\section*{From the Riccati equation to the Pauli Hamiltonian: the $3p$ doublet of a model sodium atom}

\subsection*{Problem}

An electron of mass $m$ has the static, real, spin-independent potential energy $V(\mathbf r)$. There is no vector potential. With the rest energy $mc^2$ subtracted, the Dirac Hamiltonian acts on an upper two-spinor $\varphi$ and a lower two-spinor $\chi$ as
\begin{equation}
H\begin{pmatrix}\varphi\\ \chi\end{pmatrix}
=\begin{pmatrix}V & cP\\ cP & V-2mc^2\end{pmatrix}
\begin{pmatrix}\varphi\\ \chi\end{pmatrix},
\qquad P=\boldsymbol\sigma\cdot\mathbf p .
\label{eq:dirac}
\end{equation}
Here $\mathbf p=-\mathrm i\hbar\nabla$, and $\boldsymbol\sigma$ is the vector of Pauli matrices. We write $\mathbf L=\mathbf r\times\mathbf p$ and $[A,B]=AB-BA$. Vector operators that commute with $\boldsymbol\sigma$ obey
\begin{equation}
(\boldsymbol\sigma\cdot\mathbf A)(\boldsymbol\sigma\cdot\mathbf B)
=\mathbf A\cdot\mathbf B+\mathrm i\,\boldsymbol\sigma\cdot(\mathbf A\times\mathbf B),
\label{eq:sigma}
\end{equation}
so that $P^2=p^2$.

The valence electron of sodium, $Z=11$, is modelled by the screened central potential
\begin{equation}
V(r)=-\frac{e^2}{4\pi\varepsilon_0 r}\left(1+Q\,\mathrm e^{-r/d}\right),
\qquad Q=Z-1 .
\label{eq:pot}
\end{equation}
The nucleus is a point charge fixed at the origin. The electron sees the charge $Ze$ as $r\to0$ and the charge $e$ as $r\to\infty$. The exponential form of the screening and the length $d=0.45\,a_0$ are assumed, and the same $V$ is used for both members of the doublet. All energies below are therefore those of this model. The label $3p$ denotes the level with $l=1$ and one radial node, which is the second-lowest level with $l=1$.

The constants are the Bohr radius $a_0=0.05292$~nm, the Hartree energy $E_\mathrm h=e^2/(4\pi\varepsilon_0a_0)=27.211$~eV and the fine-structure constant $\alpha$, with $1/\alpha=137.036$. They satisfy $\hbar/(mc)=\alpha a_0$ and $E_\mathrm h=\alpha^2mc^2$. For the radial problem use $x=r/a_0$ and the 20 normalised functions
\begin{equation}
g_a(x)=N_a\,x^2\mathrm e^{-\zeta_ax},\qquad
N_a=\sqrt{\frac{(2\zeta_a)^5}{24}},\qquad
\zeta_a=\zeta_0\beta^{\,a},
\label{eq:basis}
\end{equation}
with $a=0,\dots,19$, $\zeta_0=0.2$ and $\beta=1.4$.

\begin{enumerate}
\item[(a)] Find the equation for the operator $X$ that gives $\chi=X\varphi$ on the positive-energy branch. Expand $X$ through order $c^{-3}$ and the renormalisation operator $R$ through order $c^{-2}$.
\item[(b)] Derive the two-component Hamiltonian $h_+$ through order $c^{-2}$.
\item[(c)] Identify the terms of $h_+$ that come from the picture change of $V$.
\item[(d)] Express the shifts of the $3p_{1/2}$ and $3p_{3/2}$ levels as radial expectation values.
\item[(e)] Evaluate the shifts and the doublet splitting in meV.
\item[(f)] Compare them with the eigenvalues of the Dirac equation for the same potential and the same upper-component basis.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The operators $X$ and $R$}

We look for an operator $X$ such that $H$ maps every four-spinor of the form $(\varphi,X\varphi)$ to another one of that form. By Eq.~\eqref{eq:dirac}, the upper component of the image is $h_\mathrm u\varphi$, with
\begin{equation}
h_\mathrm u=V+cPX ,
\label{eq:hu}
\end{equation}
and the lower component is $[cP+(V-2mc^2)X]\varphi$. The lower component must equal $X$ times the upper one for every $\varphi$. This gives the Riccati equation
\begin{equation}
cP+(V-2mc^2)X=X(V+cPX).
\label{eq:riccati}
\end{equation}
Solving for the term that carries $2mc^2$ puts it in a form that can be iterated:
\begin{equation}
X=\frac{P}{2mc}+\frac{[V,X]}{2mc^2}-\frac{XPX}{2mc}.
\label{eq:iterate}
\end{equation}

The positive-energy branch is the solution whose lower component vanishes as $c\to\infty$. We treat it as a formal power series $X=\sum_{n\ge1}X_nc^{-n}$ at fixed $m$, $V$ and $\mathbf p$. On the right of Eq.~\eqref{eq:iterate}, the coefficient of $c^{-n}$ is built from coefficients $X_k$ with $k<n$, so the series is fixed uniquely, order by order. The equation is unchanged when $c\to-c$ and $X\to-X$ together. Hence $X$ is odd in $c$, and the even coefficients vanish. The orders $c^{-1}$ and $c^{-3}$ give
\begin{equation}
X_1=\frac{P}{2m},\qquad
X_3=\frac{[V,X_1]}{2m}-\frac{X_1PX_1}{2m}
=-\frac{[P,V]}{4m^2}-\frac{P^3}{8m^3}.
\end{equation}
Therefore
\begin{equation}
X=\frac{\boldsymbol\sigma\cdot\mathbf p}{2mc}
-\frac{[\boldsymbol\sigma\cdot\mathbf p,V]}{4m^2c^3}
-\frac{(\boldsymbol\sigma\cdot\mathbf p)^3}{8m^3c^3}+O(c^{-5}).
\label{eq:X}
\end{equation}
Each term is dimensionless, since it is a product of the ratios $P/(mc)$ and $V/(mc^2)$.

The squared norm of the four-spinor $(\varphi,X\varphi)$ is $\langle\varphi|1+X^\dagger X|\varphi\rangle$. We want a two-spinor $\psi$ that has the same norm as the four-spinor, so we set $\varphi=R\psi$ and choose the positive Hermitian root
\begin{equation}
R=(1+X^\dagger X)^{-1/2}.
\label{eq:Rdef}
\end{equation}
Equation~\eqref{eq:X} gives $X^\dagger X=p^2/(4m^2c^2)+O(c^{-4})$, and the binomial series gives
\begin{equation}
R=1-\frac{p^2}{8m^2c^2}+O(c^{-4}),\qquad
R^{-1}=1+\frac{p^2}{8m^2c^2}+O(c^{-4}).
\label{eq:R}
\end{equation}

\subsubsection*{(b) The Pauli Hamiltonian}

The map from $\psi$ to the four-spinor, and the two-component Hamiltonian that it defines, are
\begin{equation}
U=\begin{pmatrix}R\\ XR\end{pmatrix},\qquad U^\dagger U=1,\qquad h_+=U^\dagger HU .
\label{eq:U}
\end{equation}
By the Riccati equation, $HU$ has the upper block $h_\mathrm uR$ and the lower block $Xh_\mathrm uR$. Using $1+X^\dagger X=R^{-2}$ we find
\begin{equation}
h_+=R\,(1+X^\dagger X)\,h_\mathrm uR=R^{-1}h_\mathrm uR .
\label{eq:similar}
\end{equation}
The factor $c$ in Eq.~\eqref{eq:hu} lowers each order of $X$ by one, so the $c^{-3}$ terms of $X$ enter $h_\mathrm u$ at order $c^{-2}$:
\begin{equation}
h_\mathrm u=\frac{p^2}{2m}+V-\frac{p^4}{8m^3c^2}-\frac{P[P,V]}{4m^2c^2}+O(c^{-4}).
\label{eq:huexp}
\end{equation}
To this order, the similarity transformation with Eq.~\eqref{eq:R} adds the commutator of $p^2/(8m^2c^2)$ with $p^2/(2m)+V$. The kinetic energy commutes with $p^2$, which leaves
\begin{equation}
\frac{[p^2,V]}{8m^2c^2}=\frac{P[P,V]+[P,V]P}{8m^2c^2}.
\end{equation}
This combines with the last term of Eq.~\eqref{eq:huexp} into a Hermitian double commutator:
\begin{equation}
h_+=\frac{p^2}{2m}+V-\frac{p^4}{8m^3c^2}-\frac{[P,[P,V]]}{8m^2c^2}+O(c^{-4}).
\label{eq:double}
\end{equation}

The inner commutator is $[P,V]=-\mathrm i\hbar\,\boldsymbol\sigma\cdot\nabla V$. For the outer one we use Eq.~\eqref{eq:sigma}, with $\mathbf p$ acting on everything to its right:
\begin{equation}
[P,\boldsymbol\sigma\cdot\nabla V]
=\mathbf p\cdot\nabla V-\nabla V\cdot\mathbf p
+\mathrm i\,\boldsymbol\sigma\cdot(\mathbf p\times\nabla V-\nabla V\times\mathbf p).
\end{equation}
The first two terms add up to $-\mathrm i\hbar\nabla^2V$. Since the curl of a gradient vanishes, $\mathbf p\times\nabla V=-\nabla V\times\mathbf p$. Multiplying by $-\mathrm i\hbar$ then gives
\begin{equation}
[P,[P,V]]=-\hbar^2\nabla^2V-2\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\label{eq:comm}
\end{equation}
Inserting this in Eq.~\eqref{eq:double} yields the Pauli Hamiltonian,
\begin{equation}
h_+=\frac{p^2}{2m}+V-\frac{p^4}{8m^3c^2}
+\frac{\hbar^2\nabla^2V}{8m^2c^2}
+\frac{\hbar\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4m^2c^2}+O(c^{-4}).
\label{eq:pauli}
\end{equation}
The three corrections are, in order, the mass--velocity term, the Darwin term and the spin--orbit term. At the point nucleus, $\nabla^2V$ is understood as a distribution.

\subsubsection*{(c) The picture change of $V$}

A four-component operator $O$ is represented on the two-spinors $\psi$ by $U^\dagger OU$. The picture change of the potential is the difference between $U^\dagger VU$ and the untransformed $V$. From Eqs.~\eqref{eq:X} and \eqref{eq:R},
\begin{equation}
\begin{aligned}
U^\dagger VU&=R\,(V+X^\dagger VX)\,R\\
&=V+\frac{2PVP-p^2V-Vp^2}{8m^2c^2}+O(c^{-4})\\
&=V-\frac{[P,[P,V]]}{8m^2c^2}+O(c^{-4}).
\end{aligned}
\label{eq:picture}
\end{equation}
This is the double commutator of Eq.~\eqref{eq:double}. At order $c^{-2}$, the Darwin and spin--orbit terms together are thus the picture change of $V$. Subtracting Eq.~\eqref{eq:picture} from Eq.~\eqref{eq:double} shows that the rest of the Dirac Hamiltonian, $H-V$, supplies the kinetic energy and the mass--velocity term, neither of which depends on spin.

\subsubsection*{(d) First-order shifts of the doublet}

Write $V=E_\mathrm h\,v(x)$ and $\mu=a_0/d=2.222$. With a prime for $\mathrm d/\mathrm dx$, the potential and the derivatives that we need are
\begin{equation}
\begin{aligned}
v&=-\frac{1+Q\,\mathrm e^{-\mu x}}{x},\\
v'&=\frac{1+Q(1+\mu x)\,\mathrm e^{-\mu x}}{x^2},\\
\nabla_x^2v&=4\pi Z\,\delta^3(\mathbf x)-Q\mu^2\,\frac{\mathrm e^{-\mu x}}{x}.
\end{aligned}
\label{eq:vder}
\end{equation}
The delta function belongs to the nucleus, and the second term of the Laplacian belongs to the screening charge.

The unperturbed Hamiltonian is $p^2/(2m)+V$. Its $p$ states are $\psi=a_0^{-3/2}\,[u(x)/x]\,\Omega_{jm_j}$, where $\Omega_{jm_j}$ is a normalised spinor spherical harmonic with $l=1$. Their energy is $E_0=\epsilon E_\mathrm h$, and
\begin{equation}
-\tfrac12u''+\left(\frac1{x^2}+v\right)u=\epsilon\,u,\qquad
\int_0^\infty u^2\,\mathrm dx=1 .
\label{eq:radial}
\end{equation}
The regular solution behaves as $u\propto x^2$ at the origin. Angle brackets around a function of $x$ denote its average with the weight $u^2$.

The energy at order $c^{-2}$ follows from first-order perturbation theory in the three corrections of Eq.~\eqref{eq:pauli}. For a central potential they commute with $\mathbf J=\mathbf L+\hbar\boldsymbol\sigma/2$, so they are diagonal in $j$ and $m_j$ within the six $3p$ states. All three shifts carry the same energy unit,
\begin{equation}
\frac{E_\mathrm h^2}{mc^2}=\frac{\hbar^2}{m^2c^2}\,\frac{E_\mathrm h}{a_0^2}
=\alpha^2E_\mathrm h=1.449\ \mathrm{meV}.
\label{eq:unit}
\end{equation}

\paragraph{Mass--velocity term.} We take $\langle p^4\rangle$ as the squared norm of $p^2\psi$. The unperturbed equation gives $p^2\psi=2m(E_0-V)\psi$, so
\begin{equation}
E_\mathrm{mv}=-\frac{\langle(E_0-V)^2\rangle}{2mc^2}
=-\frac{\alpha^2E_\mathrm h}{2}\,\langle(\epsilon-v)^2\rangle .
\label{eq:mv}
\end{equation}

\paragraph{Darwin term.} A $p$ state vanishes at the origin, so the delta function in Eq.~\eqref{eq:vder} contributes zero. The screening charge gives a negative shift:
\begin{equation}
E_\mathrm D=\frac{\alpha^2E_\mathrm h}{8}\,\langle\nabla_x^2v\rangle
=-\frac{\alpha^2E_\mathrm h}{8}\,Q\mu^2\left\langle\frac{\mathrm e^{-\mu x}}{x}\right\rangle .
\label{eq:darwin}
\end{equation}

\paragraph{Spin--orbit term.} For a central potential, $\nabla V\times\mathbf p=r^{-1}(\mathrm dV/\mathrm dr)\,\mathbf L$. Squaring $\mathbf J$ shows that $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue $\hbar\,[j(j+1)-l(l+1)-3/4]$. For $l=1$ this is $\hbar$ when $j=3/2$ and $-2\hbar$ when $j=1/2$. Define the spin--orbit constant
\begin{equation}
\xi=\frac{\hbar^2}{2m^2c^2}\left\langle\frac1r\frac{\mathrm dV}{\mathrm dr}\right\rangle
=\frac{\alpha^2E_\mathrm h}{2}\left\langle\frac{v'}{x}\right\rangle .
\label{eq:xi}
\end{equation}
The total shifts from $E_0$ and the doublet splitting $\Delta$ are then
\begin{equation}
\begin{aligned}
\delta E_{3/2}&=E_\mathrm{mv}+E_\mathrm D+\tfrac12\xi,\\
\delta E_{1/2}&=E_\mathrm{mv}+E_\mathrm D-\xi,\\
\Delta&=\delta E_{3/2}-\delta E_{1/2}=\tfrac32\xi .
\end{aligned}
\label{eq:levels}
\end{equation}
Near the origin, the integrands of Eqs.~\eqref{eq:mv}, \eqref{eq:darwin} and \eqref{eq:xi} behave as $x^2$, $x^3$ and $x$, so all three integrals converge there. Equation~\eqref{eq:vder} shows that $v'>0$ for all $x>0$. Hence $\xi>0$, and the $j=3/2$ level lies above the $j=1/2$ level. The spin--orbit shifts cancel in the mean over the four states with $j=3/2$ and the two with $j=1/2$, so the centroid of the doublet moves by $E_\mathrm{mv}+E_\mathrm D$.

\subsubsection*{(e) Numbers}

Expand $u=\sum_aC_ag_a$ in the basis \eqref{eq:basis}. The integrals that we need belong to one family,
\begin{equation}
M^{(k)}_{ab}(\nu)=\int_0^\infty g_ag_b\,\frac{\mathrm e^{-\nu x}}{x^k}\,\mathrm dx
=\frac{N_aN_b\,(4-k)!}{(\zeta_a+\zeta_b+\nu)^{5-k}},
\qquad k=0,1,2,3 .
\label{eq:M}
\end{equation}
The overlap matrix is $S=M^{(0)}(0)$. The kinetic operator, including the centrifugal term, acts on a basis function as
\begin{equation}
-\tfrac12g_b''+\frac{g_b}{x^2}=\left(\frac{2\zeta_b}{x}-\frac{\zeta_b^2}{2}\right)g_b .
\end{equation}
With Eq.~\eqref{eq:M}, its matrix $T$ and the matrices $V^{(k)}$ of $v/x^k$ become
\begin{equation}
T_{ab}=\tfrac12\zeta_a\zeta_bS_{ab},\qquad
V^{(k)}=-M^{(k+1)}(0)-Q\,M^{(k+1)}(\mu).
\label{eq:TV}
\end{equation}
Equation~\eqref{eq:radial} turns into the generalised eigenvalue problem
\begin{equation}
\left(T+V^{(0)}\right)C=\epsilon\,SC,\qquad C^{\mathsf T}SC=1 .
\label{eq:gen}
\end{equation}
Its lowest eigenvalue, $-1.611$, is the $2p$ level. The second is the $3p$ level:
\begin{equation}
\epsilon=-0.1168,\qquad E_0=\epsilon E_\mathrm h=-3.179\ \mathrm{eV}.
\end{equation}
The $3p$ eigenvector gives the dimensionless moments
\begin{equation}
A_k(\nu)=\left\langle\frac{\mathrm e^{-\nu x}}{x^k}\right\rangle=C^{\mathsf T}M^{(k)}(\nu)\,C ,
\end{equation}
with the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $A_k(0)$ & $A_k(\mu)$ & $A_k(2\mu)$\\
\hline
1 & $0.2302$ & $0.007297$ & not needed\\
2 & $0.1074$ & $0.02835$ & $0.01710$\\
3 & $0.2765$ & $0.1742$ & not needed\\
\hline
\end{tabular}
\end{center}

A sum rule tests these moments. Multiply Eq.~\eqref{eq:radial} by $u'$ and integrate from zero to infinity. The boundary terms vanish because $u\propto x^2$ at the origin and $u$ decays at infinity. What remains is the statement that the derivative of $x^{-2}+v$ has zero mean, $\langle v'\rangle=2\langle x^{-3}\rangle$. Our eigenvector gives
\begin{equation}
\begin{aligned}
\langle v'\rangle&=A_2(0)+Q\,[A_2(\mu)+\mu A_1(\mu)]=0.5531,\\
2\langle x^{-3}\rangle&=2A_3(0)=0.5531.
\end{aligned}
\end{equation}

The averages that enter the shifts follow from Eq.~\eqref{eq:vder}:
\begin{equation}
\begin{aligned}
\langle v\rangle&=-A_1(0)-QA_1(\mu)=-0.3031,\\
\langle v^2\rangle&=A_2(0)+2QA_2(\mu)+Q^2A_2(2\mu)=2.384,\\
\langle(\epsilon-v)^2\rangle&=\epsilon^2-2\epsilon\langle v\rangle+\langle v^2\rangle=2.327,\\
\langle\nabla_x^2v\rangle&=-Q\mu^2A_1(\mu)=-0.3603,\\
\langle v'/x\rangle&=A_3(0)+Q\,[A_3(\mu)+\mu A_2(\mu)]=2.649.
\end{aligned}
\end{equation}
Multiplying by the energy unit \eqref{eq:unit} gives
\begin{equation}
\begin{aligned}
E_\mathrm{mv}&=-\tfrac12\,(1.449\ \mathrm{meV})\,(2.327)=-1.686\ \mathrm{meV},\\
E_\mathrm D&=\tfrac18\,(1.449\ \mathrm{meV})\,(-0.3603)=-0.065\ \mathrm{meV},\\
\xi&=\tfrac12\,(1.449\ \mathrm{meV})\,(2.649)=1.919\ \mathrm{meV}.
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:levels}, the two levels shift by
\begin{equation}
\delta E_{3/2}=-0.792\ \mathrm{meV},\qquad
\delta E_{1/2}=-3.670\ \mathrm{meV}.
\end{equation}
Both lie below the nonrelativistic level, and the centroid moves by $-1.751$~meV. The splitting is
\begin{equation}
\Delta=\tfrac32\xi=2.88\ \mathrm{meV},\qquad
\frac{\Delta}{2\pi\hbar c}=23.2\ \mathrm{cm}^{-1}.
\label{eq:answer}
\end{equation}

By part (c), the picture change of $V$ contributes $E_\mathrm D+\xi/2=0.894$~meV to the upper level and $E_\mathrm D-\xi=-1.984$~meV to the lower one. If $U^\dagger VU$ were replaced by the untransformed $V$, both levels would lie at $E_0+E_\mathrm{mv}$, and the doublet would be degenerate at order $c^{-2}$.

\subsubsection*{(f) Comparison with the Dirac equation}

For a central potential, Eq.~\eqref{eq:dirac} separates into the radial Dirac equations for an upper function $G$ and a lower function $F$. In the units $a_0$ and $E_\mathrm h$, with $\tilde c=1/\alpha$ and the eigenvalue $\epsilon_\kappa$, they read
\begin{equation}
\begin{aligned}
vG+\tilde c\left(-F'+\frac{\kappa}{x}F\right)&=\epsilon_\kappa G,\\
\tilde c\left(G'+\frac{\kappa}{x}G\right)+(v-2\tilde c^{\,2})F&=\epsilon_\kappa F .
\end{aligned}
\label{eq:raddirac}
\end{equation}
The quantum number $\kappa$ is defined by $\boldsymbol\sigma\cdot\mathbf L=-\hbar(\kappa+1)$ on the upper component. Thus $\kappa=-2$ for $p_{3/2}$ and $\kappa=1$ for $p_{1/2}$.

We expand $G$ in the functions $g_a$, with coefficients $C_a$. The leading term of $X$ is proportional to $P$, whose radial action on $G$ is $G'+\kappa G/x$. We therefore expand $F$, with coefficients $D_a$, in
\begin{equation}
f_a=\frac{1}{\zeta_a}\left(g_a'+\frac{\kappa}{x}g_a\right)
=\left(\frac{\kappa+2}{\zeta_ax}-1\right)g_a .
\end{equation}
Both values of $\kappa$ have $\kappa(\kappa+1)=2$. An integration by parts then shows that the overlap of $f_a$ and $f_b$ is $2T_{ab}/(\zeta_a\zeta_b)=S_{ab}$. Projecting the first line of Eq.~\eqref{eq:raddirac} on $g_a$ and the second on $f_a$ gives
\begin{equation}
\begin{pmatrix}V^{(0)} & \tilde cB\\ \tilde cB^{\mathsf T} & W-2\tilde c^{\,2}S\end{pmatrix}
\begin{pmatrix}C\\ D\end{pmatrix}
=\epsilon_\kappa\begin{pmatrix}S&0\\0&S\end{pmatrix}
\begin{pmatrix}C\\ D\end{pmatrix},
\label{eq:matdirac}
\end{equation}
where $B_{ab}=\zeta_aS_{ab}$, and $W$ is the matrix of $v$ between the functions $f_a$:
\begin{equation}
W_{ab}=V^{(0)}_{ab}-(\kappa+2)\left(\frac1{\zeta_a}+\frac1{\zeta_b}\right)V^{(1)}_{ab}
+\frac{(\kappa+2)^2}{\zeta_a\zeta_b}\,V^{(2)}_{ab}.
\end{equation}
For each $\kappa$, 20 eigenvalues lie below $-\tilde c^{\,2}$ and form the negative-energy branch. The second-lowest of the other 20 is the $3p$ level, and its relativistic shift is $(\epsilon_\kappa-\epsilon)E_\mathrm h$. No expansion in $1/c$ enters these eigenvalues.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Pauli, Eq.~\eqref{eq:levels} & Dirac, Eq.~\eqref{eq:matdirac}\\
\hline
$\delta E_{3/2}$ (meV) & $-0.792$ & $-0.793$\\
$\delta E_{1/2}$ (meV) & $-3.670$ & $-3.681$\\
$\Delta$ (meV) & $2.878$ & $2.888$\\
\hline
\end{tabular}
\end{center}

In this basis the Dirac splitting differs from the Pauli splitting by $0.33$\,\% of the latter. Doubling $\tilde c$ at fixed $v$ divides the Pauli splitting by four, and solving Eq.~\eqref{eq:matdirac} again reduces the relative difference to $0.083$\,\%. Between these two values of $\tilde c$, the part of the splitting that Eq.~\eqref{eq:pauli} leaves out thus falls faster than $c^{-2}$.

The comparison at the two values of $\tilde c$ is shown in the figure, where the $3p$ shifts are plotted against $1/(\alpha\tilde c)^2$ at fixed $v$, with $Z=11$ and $d=0.45\,a_0$. The Pauli shifts of Eq.~\eqref{eq:levels} are straight lines through the origin, and the Dirac eigenvalues lie close to them both at the physical value $1$ and at $1/4$, where $\tilde c$ is doubled. Without the picture change of $V$, both levels would follow the middle line, $E_\mathrm{mv}$, and the doublet would not open at this order.

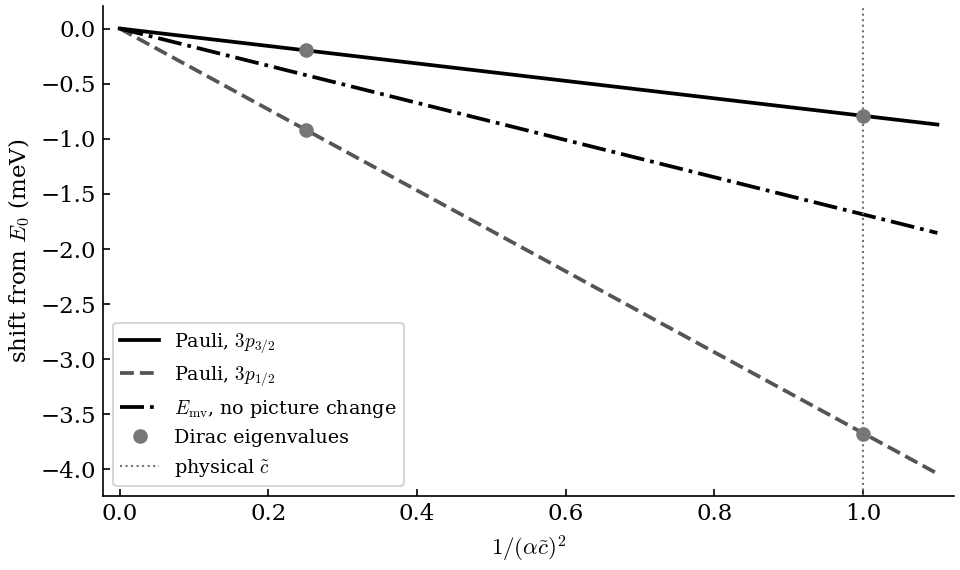

\subsection*{Result}

For one electron in a static potential $V$ without a vector potential, the formal expansions \eqref{eq:X} and \eqref{eq:R} of $X$ and $R$ give the Pauli Hamiltonian \eqref{eq:pauli}. With its $c^{-2}$ terms treated in first-order perturbation theory, for the assumed potential \eqref{eq:pot} with a fixed point nucleus and $d=0.45\,a_0$, it places the $3p_{3/2}$ level of the sodium model $2.88$~meV above the $3p_{1/2}$ level. At order $c^{-2}$ the whole of this splitting comes from the picture change of $V$.